# Physical and unphysical roots of the self-consistent one-point model

The self-consistent $GW$ equation of a level coupled to a boson of zero frequency is the quadratic $Y=1-VY^2$. It has two roots, and the way it is rearranged for iteration decides which root, if either, is reached.

**1. On the model behind the equation.** Set $\hbar=1$. Take one spinless core orbital with energy $\varepsilon$ and annihilation operator $c$, and one boson mode with energy $\omega_0$ and annihilation operator $a$. The boson couples with strength $g>0$ to the hole number $cc^\dagger$:

$$H=\varepsilon\,c^\dagger c+\omega_0\,a^\dagger a+g\,cc^\dagger\,(a+a^\dagger).\tag{1}$$

Averages refer to the state with the orbital filled and no boson present, which is an eigenstate of $H$ with energy $\varepsilon$. Since $H$ conserves $c^\dagger c$, removing the electron leaves the boson to evolve under $h=\omega_0a^\dagger a+g(a+a^\dagger)$. Hence

$$\langle c^\dagger(t)\,c(0)\rangle=e^{i\varepsilon t}\,C(t),\qquad C(t)=\langle e^{-iht}\rangle ,$$

with the last average taken in the boson vacuum.

The time-ordered Green's function $G(t)=-i\langle T\,c(t)c^\dagger(0)\rangle$ vanishes for $t>0$, because the orbital is full, and equals $ie^{-i\varepsilon t}C(-t)$ for $t<0$. With the convention $G(\omega)=\int dt\,e^{i\omega t}G(t)$,

$$G(\omega)=i\,y(s),\qquad y(s)=\int_0^\infty dt\,e^{-st}\,C(t),\qquad s=i(\omega-\varepsilon).\tag{2}$$

The integral converges for $\mathrm{Re}\,s>0$ because $|C|\le1$. Without coupling $C=1$, so the free propagator is $y_0=1/s$.

**2. On where $\Sigma=-uy$ comes from.** Write $u=g^2$. Exchange of the boson gives the interaction $W(t)=-iu\,e^{-i\omega_0|t|}$. The orbital does not screen it further, since the bubble $G(t)G(-t)$ vanishes for $t\neq0$. The Hartree term is proportional to $\langle cc^\dagger\rangle$, which is zero.

The approximation made is to keep the self-energy $\Sigma_{GW}(t)=iG(t)W(t)$, with the dressed $G$ in it. For $t<0$ this is $uG(t)e^{i\omega_0t}$, so $\Sigma_{GW}(\omega)=uG(\omega+\omega_0)$. The Dyson equation reads

$$\frac1{G(\omega)}=\omega-\varepsilon-u\,G(\omega+\omega_0).$$

Insert $G=iy$ and $\omega-\varepsilon=-is$, and multiply by $i$:

$$\frac1{y(s)}=s+u\,y(s+i\omega_0).$$

This links $s$ to $s+i\omega_0$, that point to $s+2i\omega_0$, and so on. Sending $\omega_0$ to zero at fixed $g$ removes the link and leaves one algebraic equation at each point $s$, the one-point model:

$$\frac1y=\frac1{y_0}-\Sigma,\qquad \Sigma=i\Sigma_{GW}=-u\,y.\tag{3}$$

Multiplication by $y\,y_0$ gives $y=y_0-u\,y_0\,y^2$. Division by $y_0$ then gives

$$Y=1-VY^2,\qquad Y=\frac y{y_0},\qquad V=u\,y_0^2=\frac{g^2}{s^2}.\tag{4}$$

**3. On the sign of $V$.** Real positive $s$ means $\omega=\varepsilon-is$, a frequency displaced from the level along the imaginary axis, and there $V>0$. At real frequency the same definition gives $V=-u/(\omega-\varepsilon)^2<0$. All statements about iteration below assume real $s>0$, and thus $V>0$.

**4. On what the roots are to be compared with.** The model (1) can be solved without the $GW$ approximation. In the interaction picture the coupling in $h$ is $g(ae^{-i\omega_0t}+a^\dagger e^{i\omega_0t})$. It is linear in the boson operators, so by Wick's theorem $C$ is the exponential of its second-order term. The contraction of two couplings a time $\tau$ apart is $ue^{-i\omega_0\tau}$, and therefore

$$\ln C(t)=-u\int_0^t d\tau\,(t-\tau)\,e^{-i\omega_0\tau}=-\frac u{\omega_0^2}\left(1-i\omega_0t-e^{-i\omega_0t}\right).\tag{5}$$

Let $Y_{\rm full}(\omega_0)$ denote $s\,y(s)$ computed from (2) and (5). At $\omega_0=0$ the integral in (5) gives $C=e^{-ut^2/2}$. Substituting $x=st$ and completing the square,

$$Y_{\rm full}(0)=\int_0^\infty dx\,e^{-x-Vx^2/2}=\sqrt{\frac\pi{2\cdot V}}\;e^{1/(2\cdot V)}\,\mathrm{erfc}\frac1{\sqrt{2\cdot V}}.\tag{6}$$

The integrand lies between $0$ and $e^{-x}$, so $0<Y_{\rm full}(0)<1$. Expanding $e^{-Vx^2/2}$ and using $\int_0^\infty x^ke^{-x}dx=k!$ gives $Y_{\rm full}(0)=1-V+3\cdot V^2+O(V^3)$.

The change caused by the limit can be bounded. Since $|e^{-i\omega_0\tau}-1|\le\omega_0\tau$, the exponent (5) differs from $-ut^2/2$ by at most $u\omega_0t^3/6$. Both exponents have non-positive real parts, and in that half-plane the derivative of the exponential has modulus at most 1. The two functions $C$ therefore differ by at most the same amount. Integration against $se^{-st}$ yields

$$|Y_{\rm full}(\omega_0)-Y_{\rm full}(0)|\le V\,\frac{\omega_0}s.\tag{7}$$

**5. On the two roots.** With $R=\sqrt{1+4\cdot V}>1$, the solutions of (4) are

$$Y_\pm=\frac{-1\pm R}{2\cdot V}.\tag{8}$$

Because $V=(R-1)(R+1)/4$, they can also be written $Y_+=2/(R+1)$ and $Y_-=-2/(R-1)$. Thus $0<Y_+<1$ and $Y_-<0$ for every $V>0$. Their sum and their product both equal $-1/V$.

The convergence rates will be expressed through the ratio

$$q=-\frac{Y_+}{Y_-}=\frac{R-1}{R+1},\qquad 0<q<1.\tag{9}$$

Multiplying $VY_+Y_-=-1$ by $Y_+/Y_-$, or by its inverse, gives $VY_+^2=q$ and $VY_-^2=1/q$.

**6. On what "physical" means.** Define the physical root as the one that tends to the free value $Y=1$ when the coupling is switched off. The binomial series of $R$ gives

$$Y_+=1-V+2\cdot V^2-5\cdot V^3+\dots,\qquad Y_-=-\frac1V-Y_+ .$$

So $Y_+$ is physical, while $Y_-$ diverges as $V\to0$. The series has radius of convergence $1/4$, set by the branch point of $R$ at $V=-1/4$.

Two further properties of the propagator select the same root. Let $A(E)\ge0$ be the distribution of the eigenvalues of $h$ in the boson vacuum, which has unit weight. Equation (2) then says

$$y(s)=\int\frac{A(E)\,dE}{s+iE},\qquad A(E)=\frac1\pi\,\mathrm{Re}\,y(0^+-iE).$$

First, unit weight requires $sy\to1$ for large real $s$. The two roots correspond to

$$y_\pm(s)=\frac{-s\pm\sqrt{s^2+4u}}{2u},$$

where the principal square root is analytic for $\mathrm{Re}\,s>0$. For large $s$ one finds $y_+\simeq1/s$, as required, but $y_-\simeq-s/u$.

Second, the weight must be non-negative. At $s=0^+-iE$ the square root is real for $|E|<2g$ and imaginary outside that interval. Inside it,

$$A_\pm(E)=\pm\frac{\sqrt{4u-E^2}}{2\pi u}.\tag{10}$$

The physical root has a positive semicircular spectrum of unit weight. The unphysical root has the negative of that spectrum.

**7. On the difference between the physical root and the full solution.** The two expansions give $Y_{\rm full}(0)-Y_+=V^2+O(V^3)$. At second order in $u$, Wick's theorem pairs four vertices in three ways, and at $\omega_0=0$ each pairing contributes $V^2$ to $Y$. Equation (3) generates the consecutive pairing and the nested pairing. The crossed pairing is missing, and it accounts for the difference.

**8. On why there are three iterations.** Equation (3) joins two relations, the Dyson equation and $\Sigma=-uy$, and they can be used in different orders.

- Map I evaluates $\Sigma_n=-uy_n$ and solves the Dyson equation, $y_{n+1}=1/(y_0^{-1}-\Sigma_n)$.
- Map II extracts $\Sigma_n=y_0^{-1}-y_n^{-1}$ from the Dyson equation and inverts the self-energy relation, $y_{n+1}=-\Sigma_n/u$.
- Map III evaluates $\Sigma_n=-uy_n$ and inserts it once on the right of the Dyson equation, $y_{n+1}=y_0+y_0\Sigma_ny_n$.

Here $y_0$ remains the free propagator. In reduced form the iterates are written $Y_{n+1}=f(Y_n)$, with $Y_0$ an arbitrary starting value and

$$f_{\rm I}(Y)=\frac1{1+VY},\qquad f_{\rm II}(Y)=\frac1V\left(\frac1Y-1\right),\qquad f_{\rm III}(Y)=1-VY^2.\tag{11}$$

For each map, $Y=f(Y)$ rearranges to (4), so all three have the fixed points $Y_+$ and $Y_-$. Solving $Y'=f_{\rm I}(Y)$ for $Y$ gives $Y=f_{\rm II}(Y')$. Map II is therefore map I run backwards.

**9. On what the slope decides.** Near a fixed point $Y_*$, a step multiplies the deviation $Y_n-Y_*$ by a factor that tends to the multiplier $m=f'(Y_*)$. If $|m|<1$, all sufficiently close starts converge to $Y_*$. If $|m|>1$, every step within some neighbourhood increases a nonzero deviation, so a sequence cannot converge to $Y_*$ unless it lands on it after finitely many steps.

At a fixed point $1/(1+VY_*)=Y_*$, so $f_{\rm I}'=-V/(1+VY_*)^2=-VY_*^2$. The other slopes are $f_{\rm II}'=-1/(VY_*^2)$ and $f_{\rm III}'=-2Y_*V$. Equations (8) and (9) turn these into:

| Map | Multiplier at $Y_+$ | Multiplier at $Y_-$ |
|---|---|---|
| I | $-q$ | $-1/q$ |
| II | $-1/q$ | $-q$ |
| III | $1-R$ | $1+R$ |

For every $V>0$, map I is attracted to $Y_+$ and repelled from $Y_-$, and map II does the reverse. Map III is repelled from $Y_-$. Its multiplier at $Y_+$ has modulus below 1 when $R<2$, that is, when $V<3/4$. The slopes leave open both the fate of distant starts and the case $V=3/4$.

The coupling $V$, the only parameter of the maps, is varied in the figure, which shows the four moduli $|m|$ of the table on logarithmic axes. The curves $q$ (map I at $Y_+$, map II at $Y_-$) and $1/q$ (the roots interchanged) approach $|m|=1$ from opposite sides without crossing it, so these two maps converge ever more slowly as $V$ grows. For map III, $R+1$ (at $Y_-$) stays above that line, while $R-1$ (at $Y_+$) crosses it at $V=3/4$, beyond which the physical root repels.

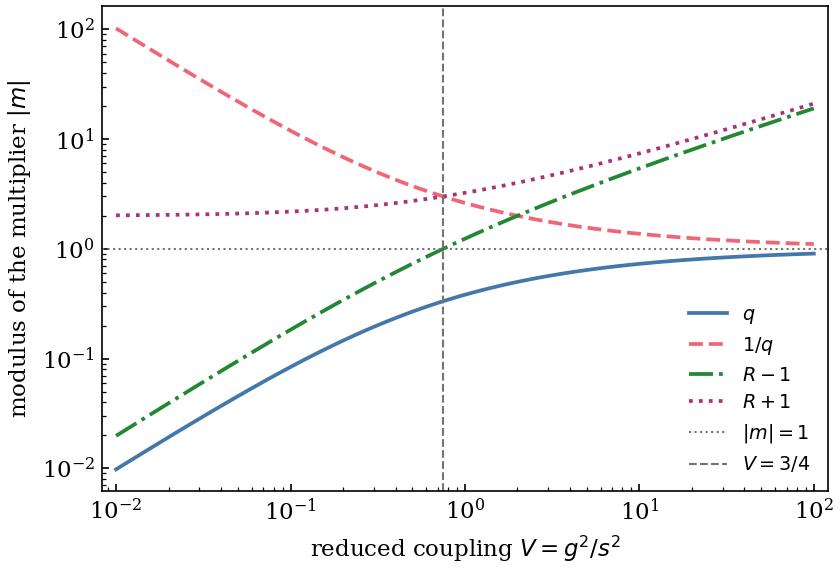

**10. On distant starts for maps I and II.** Subtract the fixed-point equation from map I:

$$f_{\rm I}(Y)-Y_\pm=\frac1{1+VY}-\frac1{1+VY_\pm}=-\frac{VY_\pm\,(Y-Y_\pm)}{1+VY}.$$

Dividing the equation with the upper sign by the one with the lower sign cancels $1+VY$. In the variable

$$w=\frac{Y-Y_+}{Y-Y_-},$$

map I is thus multiplication by $Y_+/Y_-=-q$. Map II, its inverse, is multiplication by $-1/q$. Both iterations are solved by

$$Y_n=\frac{Y_+-w_nY_-}{1-w_n},\qquad w_n=\begin{cases}(-q)^n\,w_0&\text{for map I},\\(-1/q)^n\,w_0&\text{for map II}.\end{cases}\tag{12}$$

Under map I, $w_n\to0$ and $Y_n\to Y_+$ from every start except $Y_-$. This holds for all $V>0$, including $V>1/4$, where the power series of $Y_+$ diverges. Under map II, $|w_n|\to\infty$ and $Y_n\to Y_-$ from every start except $Y_+$, however close to $Y_+$ the start is.

The poles of the two maps are covered by admitting $Y=\infty$, which is the regular point $w=1$. For example, map II takes the free value $1$ to $0$, then to $\infty$, then to $-1/V$, and continues from there. Map I keeps a positive start positive and so never meets its pole. Its first step from the free value gives $1/(1+V)$, the result of building $\Sigma$ from $y_0$.

The error of either map shrinks asymptotically by the same factor $q$ per step. Neither the speed of convergence nor a vanishing residual in (4) can therefore tell the physical root from the unphysical one.

**11. On distant starts for map III, and the value $3/4$ itself.** Let $0<V\le1$ and $0\le Y_0\le1$. Map III is strictly decreasing on $[0,1]$ and sends that interval into itself. The double step $F(Y)=f_{\rm III}(f_{\rm III}(Y))$ is then strictly increasing there. An increasing map preserves the order of successive terms, so $Y_0,Y_2,Y_4,\dots$ is monotonic. It is also bounded, and hence converges to a fixed point of $F$.

These fixed points follow from a factorisation, which is checked by multiplying out:

$$F(Y)-Y=\left(1-Y-VY^2\right)\left[\left(VY-\tfrac12\right)^2+\tfrac34-V\right].\tag{13}$$

The first factor vanishes in $[0,1]$ at $Y_+$ alone. For $V<3/4$ the second factor is positive. For $V=3/4$ it vanishes at $Y=2/3$, which is $Y_+$ itself. In both cases the even iterates tend to $Y_+$, and by continuity of $f_{\rm III}$ so do the odd ones.

At $V=3/4$ the convergence is no longer geometric. With $\delta=Y-2/3$, a single step is $\delta\to-\delta-\tfrac34\delta^2$, and a double step is

$$\delta\to\delta-\tfrac98\,\delta^3+O(\delta^4).$$

The increase of $1/\delta^2$ per double step therefore tends to $9/4$. After $n$ single steps $1/\delta_n^2\simeq9n/8$, or $|\delta_n|\simeq\sqrt{8/(9n)}$.

**12. On what map III does beyond $3/4$.** Both roots now repel. The starts that land on a root after finitely many steps form a countable set, since each point has at most two preimages. From any other start the sequence does not converge.

The second factor in (13) has acquired two real zeros,

$$Z_\pm=\frac{1/2\pm\sqrt{V-3/4}}{V}.\tag{14}$$

They are fixed points of $F$ but not of $f_{\rm III}$, so the map exchanges them. By the chain rule the multiplier of this cycle is $4Z_+Z_-V^2=4(1-V)$, and its modulus is below 1 for $3/4<V<5/4$. For $3/4<V\le1$, the monotonicity argument of comment 11 shows that every start in $[0,1]$ other than $Y_+$ approaches the cycle. Neither of its two values solves the Dyson equation.

**13. On mixing old and new iterates.** Replace $f(Y)$ by $(1-\lambda)Y+\lambda f(Y)$, with $0<\lambda\le1$. The fixed points are unchanged, and a multiplier $m$ becomes $1-\lambda(1-m)$.

For map III this gives $1-\lambda R$ at $Y_+$ and $1+\lambda R$ at $Y_-$. A choice $\lambda<2/R$ makes the physical root attract at any $V>0$, and the unphysical root still repels.

For maps I and II, the multiplier $-q$ becomes $1-\lambda(1+q)$, whose modulus stays below 1. The multiplier $-1/q$ becomes $1-\lambda(1+1/q)$, whose modulus falls below 1 when

$$\lambda<\frac{2q}{1+q}=1-\frac1R .$$

With such mixing both roots attract, and the limit depends on the start. The selection of a single root in comment 10 is a property of the unmixed maps.

**14. The result, with its premises.** For the model (1) with the self-consistent $GW$ self-energy, $\omega_0=0$ and real $s>0$, the Dyson equation has the physical root $Y_+$ and the unphysical root $Y_-$ of (8). Without mixing:

- Map I converges to $Y_+$ for all $V>0$, from every start other than $Y_-$.
- Map II converges to $Y_-$ for all $V>0$, from every start other than $Y_+$.
- Map III converges to $Y_+$ from every start in $[0,1]$ for $0<V\le3/4$, geometrically below $3/4$ and as $n^{-1/2}$ at $3/4$. For $V>3/4$ it converges to neither root unless it lands on one.

**15. In numbers: an Al core level.** Let the boson stand for a lattice vibration coupled to a core hole in aluminium. Its energy before the limit is assumed to be the Debye energy $k_B\theta_D$. With $\theta_D$ = 428 K (compiled value, listed by Wikipedia), this is $\omega_0$ = 36.9 meV. The coupling is assumed to be $g$ = 0.2 eV, so the numbers below belong to the model. The level energy does not enter, because $s$ is measured from it.

Send $\omega_0$ to zero and consider two points, (a) and (b), on either side of the threshold $V=3/4$. The last two rows of the table give the change that this limit makes in the full solution, integrated from (2) and (5), and its bound.

| Quantity | Point (a) | Point (b) |
|---|---|---|
| $s$ in eV | 0.4 | 0.2 |
| $V$ | 0.25 | 1.00 |
| $Y_+$ | 0.8284 | 0.6180 |
| $Y_-$ | -4.8284 | -1.6180 |
| $q$ | 0.172 | 0.382 |
| $1-R$ | -0.414 | -1.236 |
| $Y_{\rm full}(0)$, from (6) | 0.8427 | 0.6557 |
| $\lvert Y_{\rm full}(\omega_0)-Y_{\rm full}(0)\rvert$ | 0.0062 | 0.012 |
| Bound (7) | 0.023 | 0.18 |

The physical root lies below $Y_{\rm full}(0)$ by 1.7 % at (a) and by 5.7 % at (b). The unphysical root has the wrong sign at both points.

Starting all three maps (11) from $Y_0$ = 0.9 gives these iterates:

| Iterate | I, (a) | II, (a) | III, (a) | I, (b) | II, (b) | III, (b) |
|---|---|---|---|---|---|---|
| $Y_1$ | 0.8163 | 0.4444 | 0.7975 | 0.5263 | 0.1111 | 0.1900 |
| $Y_2$ | 0.8305 | 5.0000 | 0.8410 | 0.6552 | 8.0000 | 0.9639 |
| $Y_3$ | 0.8281 | -3.2000 | 0.8232 | 0.6042 | -0.8750 | 0.0709 |
| $Y_4$ | 0.8285 | -5.2500 | 0.8306 | 0.6234 | -2.1429 | 0.9950 |
| $Y_5$ | 0.8284 | -4.7619 | 0.8275 | 0.6160 | -1.4667 | 0.0100 |
| $Y_6$ | 0.8284 | -4.8400 | 0.8288 | 0.6188 | -1.6818 | 0.9999 |

At both points map I approaches the physical root. Map II approaches the unphysical root, although it starts closer to the physical one. Map III approaches the physical root at (a), while at (b) it tends to the cycle (14), alternating between $Z_-$ = 0 and $Z_+$ = 1.00.